Dear colleague,

In the Pariser–Parr–Pople (PPP) model, the HOMO–LUMO excitation energies of benzene follow in closed form from one hopping integral and three Fourier components of the electron repulsion. I derive them for you here, attach their symmetry labels, and evaluate them with Ohno integrals.

## Premises

1. The nuclei are fixed on a regular hexagon of side $d$. Its sites are numbered $r=0,\dots,5$, modulo 6. Each carries one real $p$ orbital $\chi_r$ perpendicular to the plane, and these orbitals are taken as orthonormal. Six electrons occupy them, and the Hamiltonian does not act on spin.

2. The one-electron Hamiltonian has the diagonal element $\alpha$ on every site, including the attraction to all the cores. It has the real element $\beta<0$ between neighbours and no other elements. This $\beta$ contains no exchange among the six electrons.

3. Differential overlap is zero: a product $\chi_r\chi_s$ with $r\ne s$ is dropped from every repulsion integral. What remains is the repulsion $\gamma_{r-s}$ between the densities $\chi_r^2$ and $\chi_s^2$. The hexagon's symmetry gives $\gamma_r=\gamma_{-r}=\gamma_{6-r}$, which leaves four values: on-site $\gamma_0$, ortho $\gamma_1$, meta $\gamma_2$ and para $\gamma_3$. I assume $\gamma_0\ge\gamma_1\ge\gamma_2\ge\gamma_3\ge0$.

4. The ground state is represented by the closed-shell Hartree–Fock determinant $\Phi_0$, and excitation energies are measured from its energy $E_0$. The excited states are found by configuration interaction (CI) among the single excitations from the highest occupied orbitals (HOMO) to the lowest unoccupied ones (LUMO).

Let $c^\dagger_{r\sigma}$ create an electron of spin $\sigma$ in $\chi_r$, and let $n_r=\sum_\sigma c^\dagger_{r\sigma}c_{r\sigma}$. Apart from the constant repulsion of the cores, the first three premises give

$$
H=\alpha\sum_r n_r+\beta\sum_{r,\sigma}\left(c^\dagger_{r\sigma}c_{r+1,\sigma}+c^\dagger_{r+1,\sigma}c_{r\sigma}\right)+\frac12\sum_{r,s}\gamma_{r-s}\left(n_rn_s-\delta_{rs}n_r\right).
$$

The term with $\delta_{rs}$ removes the repulsion of an electron with itself.

## Orbitals and their repulsion integrals

Put $\omega=\exp(\mathrm{i}\pi/3)$. Since $\omega^6=1$, the geometric series gives

$$
\sum_{r=0}^{5}\omega^{mr}=6\,\delta_{m,0},\tag{1}
$$

where this Kronecker delta, like every later one, compares integers modulo 6. By (1), the six orbitals

$$
\psi_k=\frac1{\sqrt6}\sum_r\omega^{kr}\chi_r,\qquad k=0,\pm1,\pm2,3,
$$

are orthonormal. Hopping to the two neighbours multiplies $\psi_k$ by $\beta(\omega^k+\omega^{-k})$, so the one-electron Hamiltonian is diagonal in them, with eigenvalues

$$
h_k=\alpha+2\beta\cos\frac{\pi k}{3}.
$$

For $\beta<0$ the lowest three are $k=0,\pm1$. I fill each with two electrons to form $\Phi_0$.

Write $(kl|mn)$ for the repulsion between the distribution $\psi_k^*\psi_l$ of one electron and $\psi_m^*\psi_n$ of another. Premise 3 reduces its fourfold sum over sites to a double sum:

$$
(kl|mn)=\frac1{36}\sum_{r,s}\omega^{(l-k)r}\,\gamma_{r-s}\,\omega^{(n-m)s}.
$$

Substituting $r=s+t$ separates this into two factors,

$$
(kl|mn)=\left[\frac16\sum_t\gamma_t\,\omega^{(l-k)t}\right]\left[\frac16\sum_s\omega^{(l-k+n-m)s}\right].
$$

The second factor is a Kronecker delta by (1). In the first, the sine terms cancel because $\gamma_t=\gamma_{-t}$. Hence

$$
(kl|mn)=\delta_{k+m,\,l+n}\,K_{k-l},\qquad K_q=\frac16\sum_{r=0}^{5}\gamma_r\cos\frac{\pi qr}{3}.\tag{2}
$$

The definition implies $K_q=K_{-q}=K_{6-q}$, so there are four distinct integrals. Inserting the cosines gives

$$
\begin{aligned}
K_0&=\tfrac16(\gamma_0+2\gamma_1+2\gamma_2+\gamma_3),\\
K_1&=\tfrac16(\gamma_0+\gamma_1-\gamma_2-\gamma_3),\\
K_2&=\tfrac16(\gamma_0-\gamma_1-\gamma_2+\gamma_3),\\
K_3&=\tfrac16(\gamma_0-2\gamma_1+2\gamma_2-\gamma_3).
\end{aligned}\tag{3}
$$

## The Hartree–Fock levels

The closed-shell Fock matrix built from $\Phi_0$ is

$$
F_{kl}=h_k\delta_{kl}+\sum_{j=0,\pm1}\left[2(kl|jj)-(kj|jl)\right].
$$

By (2), $(kl|jj)=\delta_{kl}K_0$ and $(kj|jl)=\delta_{kl}K_{k-j}$. The Fock matrix is therefore diagonal in the orbitals from which it was built, and these orbitals solve the Hartree–Fock equations. Their energies are

$$
\varepsilon_k=\alpha+2\beta\cos\frac{\pi k}{3}+6K_0-\left(K_{k-1}+K_k+K_{k+1}\right).
$$

Written out, with $K_4=K_2$, they read

$$
\begin{aligned}
\varepsilon_0&=\alpha+2\beta+5K_0-2K_1,\\
\varepsilon_{\pm1}&=\alpha+\beta+5K_0-K_1-K_2,\\
\varepsilon_{\pm2}&=\alpha-\beta+6K_0-K_1-K_2-K_3,\\
\varepsilon_3&=\alpha-2\beta+6K_0-2K_2-K_3.
\end{aligned}\tag{4}
$$

The outer spacings are $\varepsilon_1-\varepsilon_0=\varepsilon_3-\varepsilon_2=-\beta+(\gamma_1-\gamma_3)/3$, and the middle one is

$$
\Delta=\varepsilon_2-\varepsilon_1=-2\beta+K_0-K_3=-2\beta+\tfrac13(2\gamma_1+\gamma_3).\tag{5}
$$

All three are positive by premises 2 and 3. Thus $k=\pm1$ is the HOMO pair, $k=\pm2$ is the LUMO pair, and $\Delta$ is the gap between them.

## The CI matrix

Let $i,j$ label occupied orbitals and $a,b$ empty ones. From here on, $c^\dagger_{a\sigma}$ creates an electron in $\psi_a$ and $c_{i\sigma}$ removes one from $\psi_i$. Because $\Phi_0$ is a Hartree–Fock solution, Brillouin's theorem says that $H$ does not couple it to the singly excited determinants $c^\dagger_{a\sigma}c_{i\sigma}\Phi_0$.

For two such determinants, $i\to a$ with spin $\sigma$ and $j\to b$ with spin $\tau$, the Slater–Condon rules for orthonormal orbitals give the matrix element of $H-E_0$ as

$$
\delta_{\sigma\tau}\left[(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}-(ab|ji)\right]+(ai|jb).\tag{6}
$$

The integral $(ab|ji)$ enters with a minus sign and is the attraction between the excited electron and its hole. The integral $(ai|jb)$ is present whether or not the two spins agree.

Now form the normalised combinations

$$
|i\to a\rangle=\frac1{\sqrt2}\left(c^\dagger_{a\uparrow}c_{i\uparrow}\pm c^\dagger_{a\downarrow}c_{i\downarrow}\right)\Phi_0.
$$

With the plus sign the operator commutes with the total spin, so the state is a singlet like $\Phi_0$. With the minus sign it is the zero component of a vector operator in spin, so the state is a triplet with zero spin projection. The other two triplet components have the same energy by premise 1.

In a matrix element between two such combinations, the two equal-spin terms of (6) each enter with weight $1/2$, and the two opposite-spin terms each with weight $\pm1/2$. The bracket in (6) therefore appears once, while $(ai|jb)$ doubles for the singlet and cancels for the triplet. With $\eta=1$ for singlets and $\eta=0$ for triplets, the CI matrix is

$$
A_{ia,jb}=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}+2\eta\,(ai|jb)-(ab|ji).
$$

Give the two excitations the ring momenta $Q=a-i$ and $Q'=b-j$, modulo 6. By (2), both integrals vanish unless $a+j=b+i$, which is the condition $Q=Q'$. So

$$
A_{ia,jb}=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}+\delta_{QQ'}\left(2\eta K_Q-K_{a-b}\right).\tag{7}
$$

The eigenvalues of this matrix are the excitation energies.

## Diagonalisation

Premise 4 admits four excitations for each spin state. The excitation $1\to2$ has $Q=1$, and $-1\to-2$ has $Q=-1$. Both $1\to-2$ and $-1\to2$ have $Q=3$, since $-3$ and $3$ agree modulo 6. The matrix (7) thus splits into two single elements and one $2\times2$ block.

For $Q=\pm1$ each excitation is already an eigenvector. Its diagonal element has $a=b$, so (5) and (7) give

$$
E_{Q=\pm1}=\Delta+2\eta K_1-K_0=-2\beta-K_3+2\eta K_1.\tag{8}
$$

The electron–hole attraction $-K_0$ has cancelled the $K_0$ in the gap.

For $Q=3$ both diagonal elements are $\Delta+2\eta K_3-K_0$. The off-diagonal element has $a-b=\pm4$, and $K_4=K_2$, so the block is

$$
\begin{pmatrix}
-2\beta-K_3+2\eta K_3 & 2\eta K_3-K_2\\
2\eta K_3-K_2 & -2\beta-K_3+2\eta K_3
\end{pmatrix}.
$$

A symmetric $2\times2$ matrix with equal diagonal elements has the sum and the difference of the basis vectors as eigenvectors:

$$
|\pm\rangle=\frac1{\sqrt2}\left(|1\to-2\rangle\pm|{-1}\to2\rangle\right).
$$

Its eigenvalues are the diagonal element plus or minus the off-diagonal one:

$$
E_+=-2\beta-K_3-K_2+4\eta K_3,\qquad E_-=-2\beta-K_3+K_2.\tag{9}
$$

## Symmetry labels

The point group is $D_{6h}$. I use the convention that $B_1$ states are even, and $B_2$ states odd, under the twofold rotations whose axes pass through opposite atoms.

The reference $\Phi_0$ is totally symmetric. Each operation transforms the three occupied orbitals, taken in real form, by an orthogonal matrix. Its determinant $\pm1$ enters once for each spin, and so enters squared.

The rotation by $\pi/3$ that sends $\chi_r$ to $\chi_{r+1}$ multiplies $\psi_k$ by $\omega^{-k}$, and hence an excitation by $\omega^{-Q}$. Reflection in the molecular plane reverses every $\chi_r$, which leaves a six-electron state unchanged. Inversion is this reflection combined with a rotation by $\pi$, so it multiplies an excitation by $(-1)^Q$. All four states have odd $Q$ and carry the label $u$.

Under the rotation by $\pi/3$, the pair $Q=\pm1$ has the character $\omega+\omega^{-1}=1$, which identifies it as $E_{1u}$. The two states with $Q=3$ change sign and are of type $B$.

To tell them apart, rotate by $\pi$ about the axis through atoms 0 and 3. This sends $\chi_r$ to $-\chi_{-r}$ and $\psi_k$ to $-\psi_{-k}$. The minus sign occurs twice in an excitation operator and cancels, so the rotation interchanges $|1\to-2\rangle$ and $|{-1}\to2\rangle$. Therefore $|+\rangle$ is $B_{1u}$ and $|-\rangle$ is $B_{2u}$.

## The result

Setting $\eta=1$ and $\eta=0$ in (8) and (9), and then using (3), gives the excitation energies under premises 1 to 4:

$$
\begin{aligned}
E({}^1B_{2u})=E({}^3B_{2u})&=-2\beta-K_3+K_2&&=-2\beta+\tfrac16(\gamma_1-3\gamma_2+2\gamma_3),\\
E({}^1B_{1u})&=-2\beta+3K_3-K_2&&=-2\beta+\tfrac16(2\gamma_0-5\gamma_1+7\gamma_2-4\gamma_3),\\
E({}^1E_{1u})&=-2\beta-K_3+2K_1&&=-2\beta+\tfrac16(\gamma_0+4\gamma_1-4\gamma_2-\gamma_3),\\
E({}^3B_{1u})&=-2\beta-K_3-K_2&&=-2\beta-\tfrac16(2\gamma_0-3\gamma_1+\gamma_2),\\
E({}^3E_{1u})&=-2\beta-K_3&&=-2\beta-\tfrac16(\gamma_0-2\gamma_1+2\gamma_2-\gamma_3).
\end{aligned}\tag{10}
$$

Every level contains the same term $-2\beta$, so the spacings between them are set by the repulsion alone. The $B_{2u}$ energy does not contain the on-site repulsion $\gamma_0$. The three triplets are equally spaced, with $^3E_{1u}$ in the middle and a step $K_2$. The two $B$ singlets are separated by

$$
E({}^1B_{1u})-E({}^1B_{2u})=4K_3-2K_2=\tfrac13(\gamma_0-3\gamma_1+5\gamma_2-3\gamma_3).
$$

## Singlet–triplet splittings and transition dipoles

You can trace the degeneracy of the two $B_{2u}$ states to the transition density $\rho_r=\langle\Phi_0|n_r|\Psi\rangle$ of the singlet $\Psi$. In the orbital basis,

$$
n_r=\frac16\sum_{k,l,\sigma}\omega^{(l-k)r}c^\dagger_{k\sigma}c_{l\sigma}.
$$

For the singlet $|i\to a\rangle$, the terms with $k=i$ and $l=a$ contribute, one for each spin, and give $\rho_r=(\sqrt2/6)\,\omega^{Qr}$. The two $Q=3$ excitations have the same transition density. In $^1B_{1u}$ they add to $\rho_r=(-1)^r/3$, and in $^1B_{2u}$ they cancel on every site.

By the summation that led to (2), the term $2K_Q\delta_{QQ'}$ that distinguishes singlets from triplets in (7) is the repulsion between two such densities. Each singlet has the same CI coefficients as its triplet, so

$$
E_{\text{singlet}}-E_{\text{triplet}}=\sum_{r,s}\rho_r^*\,\gamma_{r-s}\,\rho_s.
$$

This equals $2K_1$ for $E_{1u}$, $4K_3$ for $B_{1u}$, and zero for $B_{2u}$.

Extend zero differential overlap to the dipole operator, so that it becomes $-e\sum_r\mathbf R_rn_r$, with $e$ the elementary charge and $\mathbf R_r=d\,(\cos(\pi r/3),\sin(\pi r/3))$. By (1), the transition dipole $\boldsymbol\mu=-e\sum_r\mathbf R_r\rho_r$ vanishes unless $Q=\pm1$. Both $B$ singlets are therefore dipole-forbidden at this geometry. The two components of $^1E_{1u}$ have $\boldsymbol\mu=-(ed/\sqrt2)(1,\pm\mathrm{i})$, so each has $|\boldsymbol\mu|=ed$.

## Admitting the other single excitations

Equation (7) also shows what changes if premise 4 is widened to all nine single excitations. Four of the five new ones, $0\to\pm2$ and $\pm1\to3$, have $Q=\pm2$ and do not couple to the states above.

The fifth, $0\to3$, has $Q=3$. Its matrix element with each of $|1\to-2\rangle$ and $|{-1}\to2\rangle$ is $2\eta K_3-K_1$. It therefore couples to $|+\rangle$ with strength $\sqrt2\,(2\eta K_3-K_1)$ and does not couple to $|-\rangle$. From (4) and (7), its diagonal element is

$$
D=-4\beta+2K_1-2K_2+(2\eta-1)K_3.
$$

The $B_{2u}$ and $E_{1u}$ energies in (10) thus hold unchanged in the full space of single excitations. The lower $B_{1u}$ energy of each spin becomes the lower root of a $2\times2$ matrix:

$$
E'_+=\frac{E_++D}{2}-\sqrt{\frac{(D-E_+)^2}{4}+2\,(2\eta K_3-K_1)^2}.\tag{11}
$$

## Numerical illustration with Ohno integrals

The Ohno form for the repulsion between two sites a distance $R$ apart is

$$
\gamma(R)=\frac{U}{\sqrt{1+(UR/\kappa)^2}},\qquad \kappa=\frac{e^2}{4\pi\epsilon_0},
$$

where $\epsilon_0$ is the vacuum permittivity. It equals $U$ at $R=0$ and decreases towards the Coulomb form $\kappa/R$ at large $R$, so it satisfies the ordering in premise 3. On the hexagon, $\gamma_0,\dots,\gamma_3$ belong to the distances $0$, $d$, $\sqrt3\,d$ and $2d$.

I take three assumed model parameters: $U$ = 11 eV, $d$ = 1.4 Å and $\beta$ = −2.4 eV. The numbers that follow belong to this model. The Ohno form and (3) give:

| Index $m$ | $\gamma_m$ (eV) | $K_m$ (eV) |
|---|---|---|
| 0 | 11.000 | 6.856 |
| 1 | 7.513 | 1.438 |
| 2 | 5.225 | 0.487 |
| 3 | 4.659 | 0.294 |

The orbital gap (5) is 11.361 eV. The excitation energies (10), in ascending order, all lie below it:

| State | Closed form | Energy (eV) |
|---|---|---|
| $^3B_{1u}$ | $-2\beta-K_3-K_2$ | 4.019 |
| $^3E_{1u}$ | $-2\beta-K_3$ | 4.506 |
| $^1B_{2u}$, $^3B_{2u}$ | $-2\beta-K_3+K_2$ | 4.992 |
| $^1B_{1u}$ | $-2\beta+3K_3-K_2$ | 5.197 |
| $^1E_{1u}$ | $-2\beta-K_3+2K_1$ | 7.382 |

The singlet–triplet splitting is 2.88 eV for $E_{1u}$ and 1.18 eV for $B_{1u}$. The dipole-allowed $^1E_{1u}$ level is the highest, and the forbidden $^1B_{1u}$ level lies 0.20 eV above $^1B_{2u}$.

Admitting $0\to3$ through (11) lowers $^3B_{1u}$ to 3.483 eV and $^1B_{1u}$ to 4.985 eV, which is below $^1B_{2u}$. For these parameters, then, the order of the two $B$ singlets depends on the restriction to HOMO–LUMO excitations, while the $B_{2u}$ and $E_{1u}$ energies you read from the table are the same in both CI spaces.

The $^1B_{1u}$ energies in the two CI spaces, from (10) and (11), are compared in the figure with the $^1B_{2u}$ energy as the Ohno parameter $U$ varies at fixed $d$ = 1.4 Å and $\beta$ = −2.4 eV. All three start from $-2\beta$ at $U=0$, and $^1B_{1u}$ first lies below $^1B_{2u}$ and then rises through it. Admitting $0\to3$ moves this crossing from below the assumed $U$ = 11 eV to just above it, so that at the assumed value $^1B_{1u}$ is the lower singlet by only 0.007 eV.

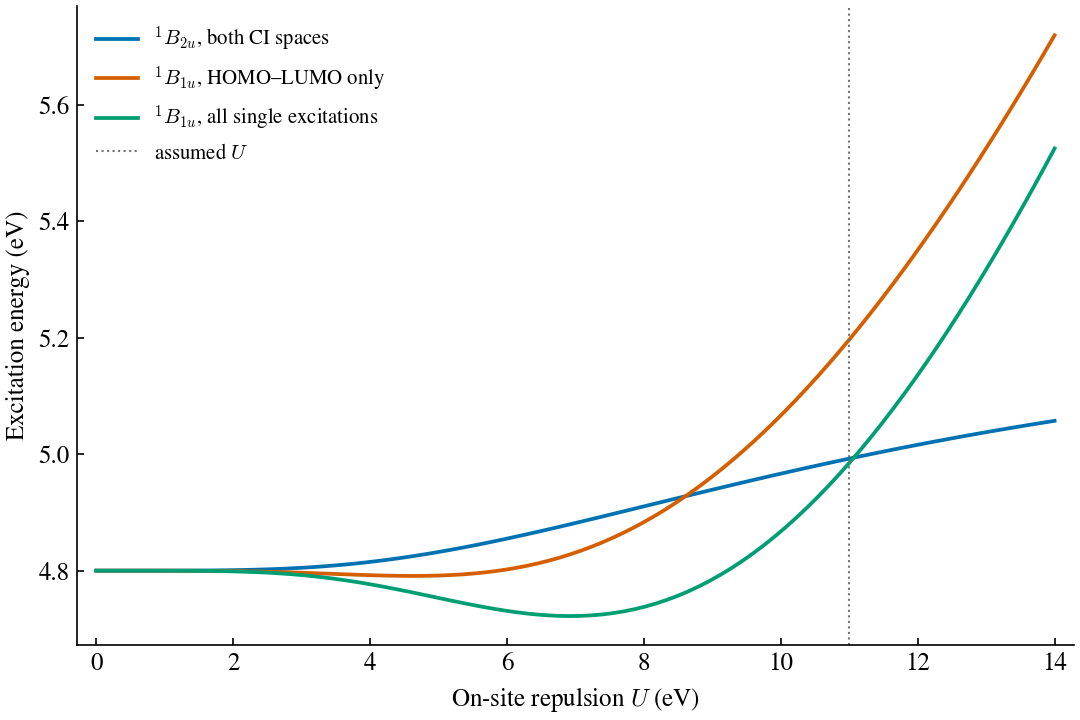

